# Launch amplitude of a surface wave from the free and metallised velocities

A line charge oscillating on the surface of a piezoelectric film launches a surface wave on each side. The strength of that wave per unit charge follows from a background permittivity and two phase velocities at the drive frequency: $v_f$ for the free surface and $v_m<v_f$ for the surface covered by a massless, perfectly conducting, grounded sheet. With

$$\delta=\frac{v_f-v_m}{v_f},$$

the wave part of the surface potential, for a charge $q$ per unit length, is to first order in $\delta$

$$\phi_w(x)=i\,\Gamma q\,e^{-ik_f|x|},\qquad \Gamma=\frac{v_f-v_m}{v_f\,\varepsilon_\infty}. \tag{1}$$

Here $k_f=\omega/v_f$, and $\varepsilon_\infty$ is the background permittivity defined below. The result is derived first from the Fourier transform of the surface response, then from reciprocity and power flow.

## Conventions and the background permittivity

The solid fills $z<0$ and vacuum fills $z>0$. For an AlN film on sapphire, the film occupies $-h<z<0$ and the substrate $z<-h$. Fields vary as $e^{i\omega t}$, are uniform along $y$, and are quasi-static in their electric part. Amplitudes are peak values. The surface charge density is $\sigma=D_z(0^+)-D_z(0^-)$, so it includes the flux into the vacuum. Fourier transforms follow

$$\phi(x)=\frac1{2\pi}\int_{-\infty}^{\infty}\tilde\phi(k)\,e^{-ikx}\,dk .$$

The effective permittivity is defined at fixed $\omega$ by

$$\varepsilon_s(k)=\frac{\tilde\sigma(k)}{|k|\,\tilde\phi(k)}. \tag{2}$$

A free surface wave has $\tilde\sigma=0$ with $\tilde\phi\neq0$, which is a zero of $\varepsilon_s$ at $k_f$. A wave under a grounded sheet has $\tilde\phi=0$ with $\tilde\sigma\neq0$, which is a pole at $k_m=\omega/v_m$.

The background permittivity $\varepsilon_b(k)$ is the same ratio for clamped strain, when the solid responds as a dielectric alone. Let film and substrate have isotropic permittivities $\varepsilon_1$ and $\varepsilon_2$. For $k>0$ the film potential

$$\psi(z)=\cosh k(z+h)+\frac{\varepsilon_2}{\varepsilon_1}\sinh k(z+h)$$

joins a substrate potential $e^{k(z+h)}$ with continuous potential and normal displacement. The solid contributes $\varepsilon_1\psi'(0)/[k\psi(0)]$ and the vacuum contributes $\varepsilon_0$. Therefore

$$\varepsilon_b(k)=\varepsilon_0+\varepsilon_1\,\frac{\varepsilon_2+\varepsilon_1\tanh kh}{\varepsilon_1+\varepsilon_2\tanh kh},\qquad \varepsilon_\infty\equiv\varepsilon_b(k_f). \tag{3}$$

For a homogeneous half-space, $\varepsilon_1=\varepsilon_2$ and $\varepsilon_b$ does not depend on $k$.

## First derivation: Fourier inversion of the surface response

**The response function.** The premise is that the acoustic resonance multiplies the background by one zero and one pole for each direction of travel:

$$\varepsilon_s(k)=\varepsilon_b(k)\,\frac{k^2-k_f^2}{k^2-k_m^2}. \tag{4}$$

Take $\varepsilon_b=\varepsilon_\infty$ constant first. A line charge $\sigma(x)=q\,\delta_D(x)$, with $\delta_D$ the Dirac function, has $\tilde\sigma=q$. By (2) and (4),

$$\frac{\tilde\phi(k)}{q}=\frac{1}{\varepsilon_\infty}\,\frac{k^2-k_m^2}{|k|\,(k^2-k_f^2)} .$$

**Separation of the wave.** Partial fractions in $|k|$ give

$$\frac{k^2-k_m^2}{|k|(k^2-k_f^2)}=\frac{k_m^2}{k_f^2}\,\frac1{|k|}-\frac{k_m^2-k_f^2}{k_f^2}\left[\frac{k_f}{k^2-k_f^2}+\frac{1}{|k|+k_f}\right]. \tag{5}$$

The poles on the real axis sit in the first term of the bracket.

**The wave term.** A small loss replaces $k_f$ by $k_f-i\eta$ with $\eta>0$, so that a wave $e^{-ik_fx}$ decays as it travels towards positive $x$. For $x>0$ the contour closes in the lower half-plane, clockwise, around the pole at $k_f-i\eta$. The residue of $k_f/(k^2-k_f^2)$ there is $1/2$ times the exponential. For $x<0$ the contour closes in the upper half-plane around the other pole. In the limit $\eta\to0$ both cases read

$$\frac1{2\pi}\int_{-\infty}^{\infty}\frac{k_f\,e^{-ikx}}{k^2-k_f^2}\,dk=-\frac i2\,e^{-ik_f|x|}. \tag{6}$$

**The other terms.** The transform of $1/|k|$ is $-(1/\pi)\ln|x|$ up to an additive constant, which depends on where the potential is set to zero. For the last term in (5), rotating the integration path to $k=ik_ft$ gives

$$N(x)=\frac1\pi\int_0^\infty\frac{\cos kx}{k+k_f}\,dk=\frac1\pi\int_0^\infty\frac{t\,e^{-k_f|x|t}}{1+t^2}\,dt .$$

Since $1+t^2\ge1$, this obeys $0<N(x)\le 1/(\pi k_f^2x^2)$ and dies out away from the source.

**Assembly.** With a reference length $x_0$ for the logarithm,

$$\frac{\phi(x)}q=\frac1{\varepsilon_\infty}\left\{-\frac{k_m^2}{\pi k_f^2}\ln\frac{|x|}{x_0}+\frac{k_m^2-k_f^2}{k_f^2}\left[\frac i2e^{-ik_f|x|}-N(x)\right]\right\}. \tag{7}$$

The travelling part has amplitude

$$\Gamma_1=\frac{k_m^2-k_f^2}{2k_f^2\,\varepsilon_\infty}=\frac{v_f^2-v_m^2}{2v_m^2\,\varepsilon_\infty}. \tag{8}$$

Because $v_m=v_f(1-\delta)$,

$$\varepsilon_\infty\Gamma_1=\frac12\left[\frac1{(1-\delta)^2}-1\right]=\delta+\frac32\delta^2+\dots$$

The first-order term is (1).

**A background that depends on $k$.** For the film, write

$$\frac1{\varepsilon_b(k)}=\frac1{\varepsilon_b(k_f)}+\left[\frac1{\varepsilon_b(k)}-\frac1{\varepsilon_b(k_f)}\right].$$

The first part reproduces (7) with $\varepsilon_\infty=\varepsilon_b(k_f)$. The bracket is even in $k$ and vanishes at $\pm k_f$, so it cancels both poles. What remains is singular at $k=0$ alone, where its leading term is a constant times $1/|k|$. It adds a logarithm and decaying terms, but no travelling wave. The amplitude (8) is unchanged.

## Second derivation: reciprocity and gradual shorting

This route uses neither the form (4) nor a Fourier inversion. It relates both the launched amplitude and the velocity shift to the power carried by the free mode.

**A conserved flux.** Let two fields, labelled 1 and 2, oscillate at the same $\omega$ in the same lossless structure. The stress $T_{ij}$, strain $S_{ij}$, displacement $u_i$ and electric field $E_i$ obey

$$T=cS-eE,\qquad D=eS+\varepsilon E,\qquad \partial_iT_{ij}=-\rho\omega^2u_j,$$

with real coefficients, symmetric $c$ and $\varepsilon$, and the same coupling $e$ (transposed as needed) in both relations. Define

$$B_i=T^{(1)}_{ij}u^{(2)*}_j-T^{(2)*}_{ij}u^{(1)}_j+\phi^{(2)*}D^{(1)}_i-\phi^{(1)}D^{(2)*}_i .$$

In the divergence of $B$ the inertial terms cancel. So do the terms in $c$ and $\varepsilon$, by symmetry. The mechanical pair leaves $-E^{(1)}eS^{(2)*}+E^{(2)*}eS^{(1)}$, and the electric pair leaves the opposite. Hence $\partial_iB_i=0$ wherever there is no free charge. At the film–substrate interface the displacement, traction, potential and normal $D$ are continuous, so $B_z$ is continuous too. The top surface is free of traction, and the charge there makes $D_z$ jump by $\sigma$. Integration over $z$, with fields that vanish far from the surface, gives

$$\frac{dJ}{dx}=\phi^{(2)*}\sigma^{(1)}-\phi^{(1)}\sigma^{(2)*},\qquad J=\int_{-\infty}^{\infty}B_x\,dz, \tag{9}$$

where the potentials on the right are taken at $z=0$.

When both fields are the same mode, $J$ gives its mean power $P$ per unit width. The mechanical flux is $-\tfrac12\mathrm{Re}[(i\omega u_j)^*T_{xj}]$ and the quasi-static electric flux is $\tfrac12\mathrm{Re}[\phi\,(i\omega D_x)^*]$. Their sum, integrated over $z$, yields

$$J=-\frac{4iP}{\omega}. \tag{10}$$

**The launched amplitude.** Let field 2 be the free mode that travels towards positive $x$, with surface potential $\phi_fe^{-ik_fx}$, power $P>0$ and $\sigma^{(2)}=0$. Let field 1 be the field of the line charge $q$ at $x=0$. Integrating (9) across the source gives

$$J(+\infty)-J(-\infty)=\phi_f^*\,q .$$

Far to the right, field 1 contains $a$ times the forward mode, which contributes $-4iPa/\omega$. Far to the left it contains the backward mode. The cross flux of two free modes with different wavenumbers must be independent of $x$ by (9), yet it carries a factor $e^{-i(k_1-k_2)x}$, so it is zero. The rest of field 1 is taken to have decaying displacement, stress and electric field. Its potential may keep a part that is uniform over the depth of the mode. This part multiplies $\int D_x^{(2)*}dz$, which is zero because the free mode has $\partial_iD_i=0$ and no surface charge. Therefore

$$a=\frac{i\omega\phi_f^*q}{4P},\qquad a\,\phi_f=i\Gamma q,\qquad \Gamma=\frac{\omega|\phi_f|^2}{4P}. \tag{11}$$

Complex conjugation turns the forward mode into the backward one with the same $|\phi_f|$ and opposite power. The wave on the left thus has the same amplitude.

**The velocity shift.** Now load the whole surface with a lossless sheet that holds a charge $\sigma=-s\phi$, where $s\ge0$ is a capacitance per area to ground. At $s=0$ the surface is free. As $s\to\infty$ the potential is forced to zero, which is the metallised case. Let fields 1 and 2 be the modes at loads $s+ds$ and $s$, with wavenumbers $k+dk$ and $k$. Equation (9) becomes

$$-i\,dk\,J=-ds\,|\phi|^2 ,$$

and (10) turns this into

$$\frac{dk}{ds}=\frac{\omega|\phi|^2}{4P}. \tag{12}$$

The right side is positive for $P>0$, so shorting slows the wave. At $s=0$ it equals $\Gamma$ in (11): the launched amplitude is the initial rate at which a capacitive load shifts the wavenumber.

**Integration to the shorted surface.** The coupling is now taken as weak. The potential is of first order in the piezoelectric coefficients, so the right side of (12) is of second order. At that order the displacement profile, $P$ and the wavenumber inside the factors keep their free values. The surface potential is then the free value plus the clamped dielectric response to the charge on the sheet:

$$\phi=\phi_f+\frac{\sigma}{k_f\varepsilon_\infty}=\phi_f-\frac{s\,\phi}{k_f\varepsilon_\infty}
\quad\Rightarrow\quad
\phi=\frac{\phi_f}{1+s/(k_f\varepsilon_\infty)} .$$

Inserting this into (12) and integrating over the load gives

$$k_m-k_f=\Gamma\int_0^\infty\frac{ds}{[1+s/(k_f\varepsilon_\infty)]^2}=\Gamma k_f\varepsilon_\infty .$$

Hence

$$\Gamma=\frac{k_m-k_f}{k_f\,\varepsilon_\infty}=\frac{v_f-v_m}{v_m\,\varepsilon_\infty}, \tag{13}$$

which to first order in $\delta$ is again (1).

**Agreement between the routes.** In the first route with constant background, a loaded mode satisfies $k\varepsilon_s(k)=-s$. Differentiating at $k=k_f$ gives

$$\left.\frac{dk}{ds}\right|_{s=0}=\frac{k_m^2-k_f^2}{2k_f^2\,\varepsilon_\infty}=\Gamma_1 .$$

The relation $\Gamma=dk/ds$ thus returns (8) without an expansion in $\delta$. The difference between (8) and (13) enters with the weak-coupling integration over $s$, and it is of second order in $\delta$.

The three forms of the amplitude leave the origin with the same slope and separate as $\delta$ grows, with (8) highest and (1) lowest. Each is plotted as $\varepsilon_\infty\Gamma$, which depends on $\delta$ alone. At $\delta=$ 0.1 the value from (8) exceeds the first-order value by 17 %, and that from (13) exceeds it by 11 %.

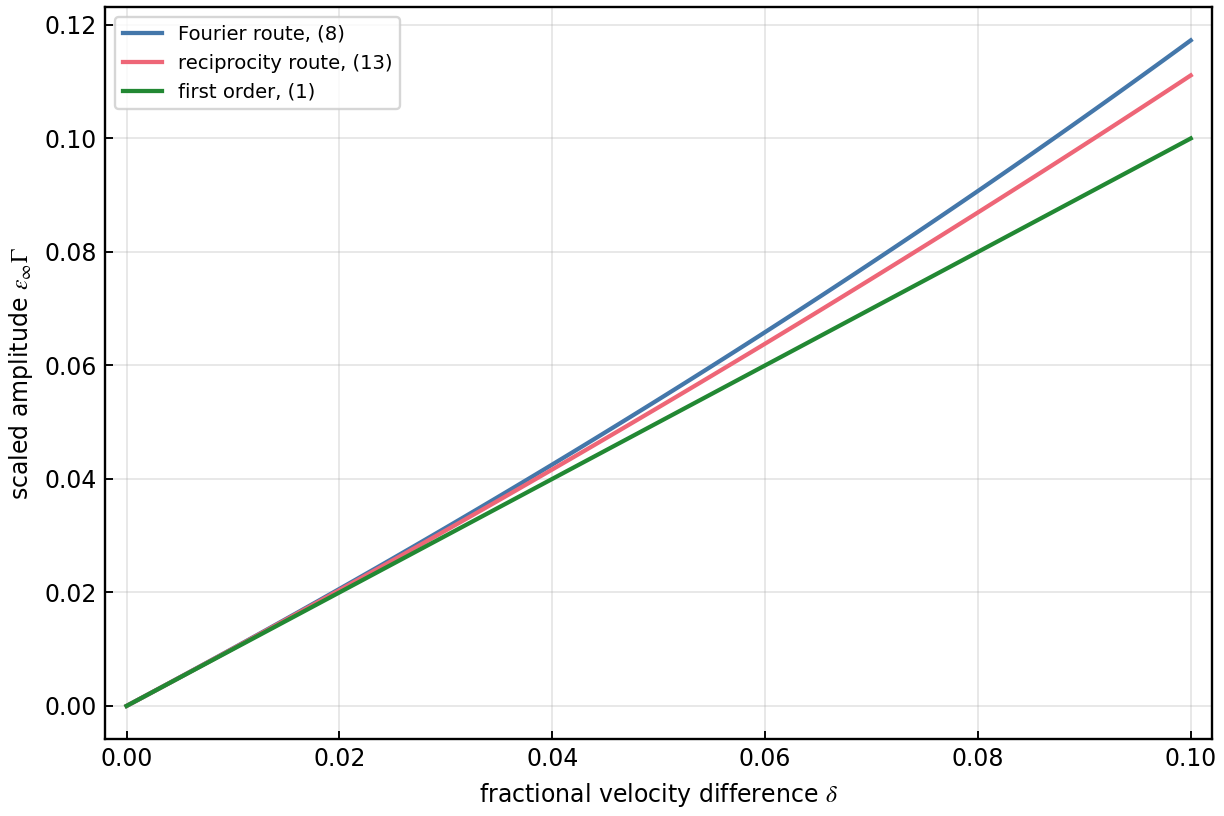

**Power.** By (11), each launched wave carries $\omega\Gamma q^2/4$ per unit width. The source supplies $-\tfrac\omega2\mathrm{Im}(\phi_w^*q)=\omega\Gamma q^2/2$ to the wave, which is the sum of the two beams.

## What each route assumes

Both routes assume linear response, a lossless limit, a quasi-static electric field, a massless conducting sheet, and a guided mode whose power flows along its phase velocity. Both take $v_f$ and $v_m$ at the same frequency, so dispersion caused by the film is allowed.

| Point | Fourier route | Reciprocity route |
|---|---|---|
| Form of the response | the pole–zero form (4) | symmetric piezoelectric equations |
| Coupling strength | small $\delta$, used in the last step from (8) to (1) | weak coupling, used in the integration over $s$ |
| Role of $\varepsilon_\infty$ | background factor at the pole $k_f$ | clamped dielectric response to the sheet charge |
| Field besides the guided wave | follows from (4) | assumed to decay as stated before (11) |
| Direction of the wave | small loss displaces the poles | sign of the power $P$ |

The Fourier route also delivers the near field in (7), as a property of the assumed form (4). The reciprocity route does not give the near field, but it derives the link between velocity shift and launched power from the field equations.

## Evaluation for a model AlN film on sapphire

Consider a film of thickness 1.0 µm driven at 1.0 GHz. The model assumes $v_f=$ 5700 m/s and $v_m=$ 5685 m/s. It also assumes isotropic clamped permittivities, set equal to the compiled static values along $c$: 9.21 for AlN (Feneberg 2013) and 11.614 for sapphire (Stokey 2021).

The wavelength is 5.70 µm and $k_fh=$ 1.10. Equation (3) gives $\varepsilon_\infty/\varepsilon_0=$ 10.4, and the fractional velocity difference is $\delta=$ 0.263 %. The three forms of the amplitude are as follows.

| Expression | Amplitude (V m/C) |
|---|---|
| First order, (1) | 2.845 × 10⁷ |
| Fourier route, (8) | 2.856 × 10⁷ |
| Reciprocity route, (13) | 2.852 × 10⁷ |

The value from (8) exceeds the first-order value by 0.40 %. A line charge of amplitude 1 × 10⁻⁹ C/m launches a wave with a surface potential of 28.4 mV on each side, and each wave carries 0.0447 W per metre of width. These values belong to the model, because they rest on the assumed velocities and isotropic permittivities.